Impurity build-up in water reclaim: boric acid at high water recovery

STATEMENT

Process water is a mixture of fresh make-up water and reclaimed water. Let

r = fraction of the process feed that is reclaimed water,
cₘ = boron concentration in the make-up water,
d = boron concentration added to the water during use,
R = fraction by which reclaim treatment lowers the boron concentration,
c = boron concentration in the process feed.

In the steady state

c = [(1 − r)cₘ + r(1 − R)d] / [1 − r(1 − R)].   (1)

Here 0 ≤ r ≤ 1 and 0 ≤ R ≤ 1, and the pair r = 1, R = 0 is excluded. The used water has the concentration

c + d = [(1 − r)cₘ + d] / [1 − r(1 − R)].   (2)

For 0 < r ≤ 1, the feed is more concentrated than the make-up exactly when

(1 − R)d > R cₘ.   (3)

If treatment is a membrane separator that recovers a fraction y of its inlet water, and if the water passing the membrane at each point carries b times the local boron concentration on the inlet side, then

1 − R = [1 − (1 − y)ᵇ] / y,   0 < y < 1, 0 < b < 1.   (4)

Thus R in equation (1) depends on the water recovery. It is smaller than the local removal 1 − b, and it falls as y rises.

CONVENTIONS AND PREMISES

Concentration means mass of boron per mass of water. All dissolved boron is counted, whether it is present as boric acid or as borate. The acid–base reaction

B(OH)₃ + H₂O ⇌ B(OH)₄⁻ + H⁺

converts one form into the other and leaves the amount of boron unchanged.

The derivation uses these premises.

1. The water flows are constant. The process receives a mass flow Q of water and releases the same flow Q.

2. The make-up concentration cₘ is constant. Make-up and reclaimed water mix completely, and no boron is gained or lost between the mixing point and the point of use.

3. Use adds the same mass of boron, d, to each unit mass of water. The used water is mixed before it is divided between reclaim and discharge.

4. The treated water has 1 − R times the concentration of the water entering treatment. For fixed operating conditions, R does not depend on that concentration.

5. No boron is gained or lost in the pipes between use, treatment and mixing.

R compares concentrations. It is not the fraction of the entering boron mass that is rejected, because the treated water flow can be smaller than the inlet flow.

PROOF OF THE STEADY CONCENTRATION

Follow the water once around the loop. Feed of concentration c enters the process. By premise 3 it leaves with concentration

u = c + d.

By premise 4 the treated water has concentration

p = (1 − R)u = (1 − R)(c + d).

At the mixing point, make-up contributes the water flow (1 − r)Q and the boron flow (1 − r)Q cₘ. Reclaimed water contributes the water flow rQ and the boron flow rQ p. The mixture carries the boron flow Qc. Boron conservation therefore gives

Qc = (1 − r)Q cₘ + rQ(1 − R)(c + d).

Division by Q gives

c = (1 − r)cₘ + r(1 − R)c + r(1 − R)d.

Collecting the terms in c gives

c[1 − r(1 − R)] = (1 − r)cₘ + r(1 − R)d.

Define the return factor

ρ = r(1 − R).

Both r and 1 − R lie between 0 and 1, so their product equals 1 only if both equal 1. That is the excluded pair r = 1, R = 0. Hence 1 − ρ > 0, division is permitted, and equation (1) is the unique solution.

Adding d to equation (1) gives

c + d = [(1 − r)cₘ + ρd + (1 − ρ)d] / (1 − ρ)
= [(1 − r)cₘ + d] / (1 − ρ),

which is equation (2).

Equation (2) also shows the effect of treatment. At fixed r > 0 and d > 0, a smaller R makes ρ larger and the denominator smaller, while the numerator stays the same. The feed concentration therefore rises as R falls.

BUILD-UP AS A SUM OVER RETURNS

Since 0 ≤ ρ < 1, the geometric series gives

1/(1 − ρ) = 1 + ρ + ρ² + …

and equation (1) becomes

c = (1 − r)cₘ(1 + ρ + ρ² + …) + d(ρ + ρ² + ρ³ + …).

The term (1 − r)cₘρⁿ is make-up boron that has returned n times. The term dρⁿ, with n ≥ 1, is boron added in use that has returned n times. Boron added in use has to return at least once before it contributes to the feed, which is why its series begins with ρ.

WHEN RECLAIM RAISES THE FEED CONCENTRATION

Subtract cₘ from equation (1):

c − cₘ = [(1 − r)cₘ + r(1 − R)d − cₘ + r(1 − R)cₘ] / (1 − ρ).

The terms in cₘ add to −rR cₘ. Therefore

c − cₘ = r[(1 − R)d − R cₘ] / (1 − ρ).   (5)

For r > 0 the factor r/(1 − ρ) is positive. The sign of c − cₘ is then the sign of the bracket, which proves condition (3).

To find the effect of a larger reclaimed fraction at fixed R, differentiate equation (1) with the quotient rule. The numerator of the derivative is

[−cₘ + (1 − R)d][1 − r(1 − R)] + (1 − R)[(1 − r)cₘ + r(1 − R)d].

The terms proportional to r cancel. What remains is −cₘ + (1 − R)d + (1 − R)cₘ, so

dc/dr = [(1 − R)d − R cₘ] / [1 − r(1 − R)]².   (6)

On the left of equation (6), dc/dr denotes a derivative; on the right, d is the concentration added in use. The sign of the derivative does not depend on r. At fixed R, more reclaim thus raises the feed concentration throughout the range of r if condition (3) holds, and lowers it throughout if the inequality is reversed.

For R > 0, setting r = 1 in equation (1) gives the closed-loop value

c = (1 − R)d/R.

This value is finite because treatment removes boron on every pass. For R = 0 and r < 1, equation (1) becomes

c = cₘ + rd/(1 − r),

which grows without bound as r approaches 1 if d > 0.

APPROACH TO THE STEADY STATE

Let the feed come from a completely mixed tank holding a constant water mass M, and let the water held elsewhere in the loop be zero. The tank concentration is c(t), and θ = M/Q is the residence time in the tank. The boron balance on the tank is

M dc/dt = Q[(1 − r)cₘ + ρ(c + d) − c],

where dc/dt is a derivative with respect to time. Let c* be the steady value from equation (1). By that equation, (1 − r)cₘ + ρd = (1 − ρ)c*. Substitution gives

dc/dt = −(1 − ρ)(c − c*)/θ.

The difference c − c* therefore decays exponentially:

c(t) = c* + [c(0) − c*] exp[−(1 − ρ)t/θ].   (7)

Since 1 − ρ > 0, every initial concentration leads to the steady value. The relaxation time is θ/(1 − ρ), so a larger return factor makes the approach slower.

REMOVAL AT HIGH WATER RECOVERY

Consider a membrane separator in which water flows along the inlet side while part of it passes through the membrane. At each position the passing water has b times the local inlet-side concentration, with constant b. The inlet side is mixed across the flow but not along it. All water that passes the membrane is collected as treated water.

Take one unit mass of entering water with concentration u. Let z be the fraction of this water still on the inlet side, w its concentration, and m = zw the boron it carries. As z falls from 1 to 1 − y, the boron leaving through the membrane gives

dm = bw dz = b(m/z)dz.

Both dm and dz are negative along the flow. Separation of variables gives

dm/m = b dz/z.

Integration from z = 1, where m = u, gives

m = u zᵇ.

At the outlet z = 1 − y, so the concentrate carries the boron u(1 − y)ᵇ. The remaining boron, u[1 − (1 − y)ᵇ], is in the treated water, whose mass is y. Its concentration is

p = u[1 − (1 − y)ᵇ]/y.

By definition p = (1 − R)u, which proves equation (4).

The local concentration of the passing water is bw = bu zᵇ⁻¹. Since 0 < b < 1, this quantity grows as z falls. A higher recovery adds more concentrated water to the treated stream and so raises its mean concentration. Hence R falls as y rises. As y approaches 0, R approaches 1 − b; as y approaches 1, R approaches 0.

Now let a fraction φ of the used water be collected for treatment. The treated flow is φyQ, and all of it returns to the feed. Therefore

r = φy

and

ρ = r(1 − R) = φ[1 − (1 − y)ᵇ].

Equation (1) becomes

c = {(1 − φy)cₘ + φ[1 − (1 − y)ᵇ]d} / {1 − φ[1 − (1 − y)ᵇ]}.   (8)

A balance around the whole plant confirms this result. Per unit mass of process feed, the boron entering is (1 − r)cₘ + d. The uncollected water removes (1 − φ)u, and the concentrate removes φ(1 − y)ᵇu. Their sum is

u{1 − φ[1 − (1 − y)ᵇ]} = u(1 − ρ).

Equating the boron entering and leaving gives u = [(1 − r)cₘ + d]/(1 − ρ), in agreement with equation (2).

NUMERICAL ILLUSTRATION: BORIC ACID IN HIGH-RECOVERY RECLAIM

Consider a model reclaim loop with these assumed parameters:

make-up concentration cₘ = 50 ng of boron per kg of water,
addition in use d = 200 ng/kg,
collected fraction φ = 0.95,
separator water recovery y = 0.9,
local boron passage b = 0.3.

The reclaimed fraction of the feed is

r = φy = 0.855.

Equation (4) gives the concentration ratio across treatment,

1 − R = [1 − (1 − y)ᵇ]/y = 0.554,

so the removal is R = 0.446. The local removal is 1 − b = 0.700. The return factor is

ρ = r(1 − R) = 0.474.

Equation (1) then gives the feed concentration

c = [(1 − r)cₘ + ρd]/(1 − ρ) = 194 ng/kg.

The used water contains c + d = 394 ng/kg.

Condition (3) compares (1 − R)d = 111 ng/kg with R cₘ = 22.3 ng/kg. The first is larger, so reclaim raises the feed concentration above that of the make-up. The ratio is c/cₘ = 3.88.

The boron balance per kilogram of process feed is as follows:

entering with make-up: 7.25 ng,
added in use: 200 ng,
leaving with uncollected water: 19.7 ng,
leaving with concentrate: 188 ng.

The two entries and the two exits have the same sum, 207 ng.

If the local removal 1 − b were inserted for R at the same r, equation (1) would give 78.7 ng/kg. The feed concentration obtained with the removal from equation (4) is 2.46 times this value. The difference arises because the boron concentration on the inlet side of the separator rises as water is recovered.

How does the feed concentration change with the water recovery y, and when does the local removal 1 − b cease to be a good substitute for R? The plot shows c from equation (1) with each choice of removal, for fixed cₘ = 50 ng/kg, d = 200 ng/kg, φ = 0.95 and b = 0.3, while r = φy varies with the recovery. The two curves nearly coincide at low recovery, but at high recovery the one with R from equation (4) climbs steeply away from the other.

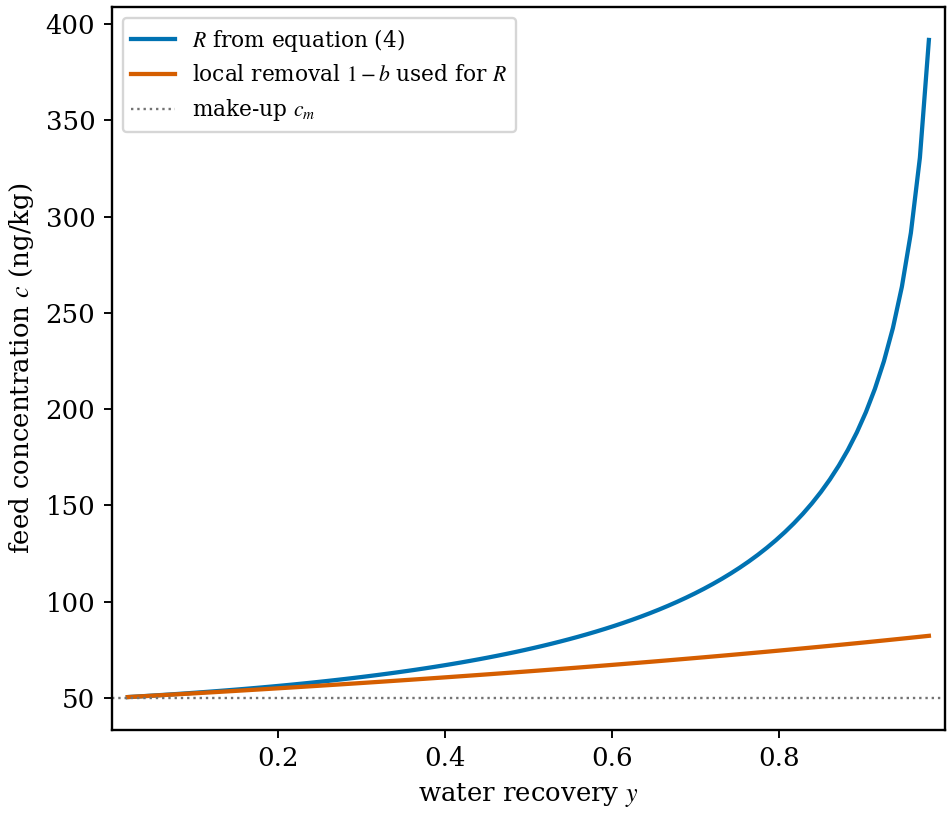

With the mixed-tank model, the relaxation time is 1/(1 − ρ) = 1.90 tank residence times. These values belong to the model loop defined by the assumed parameters.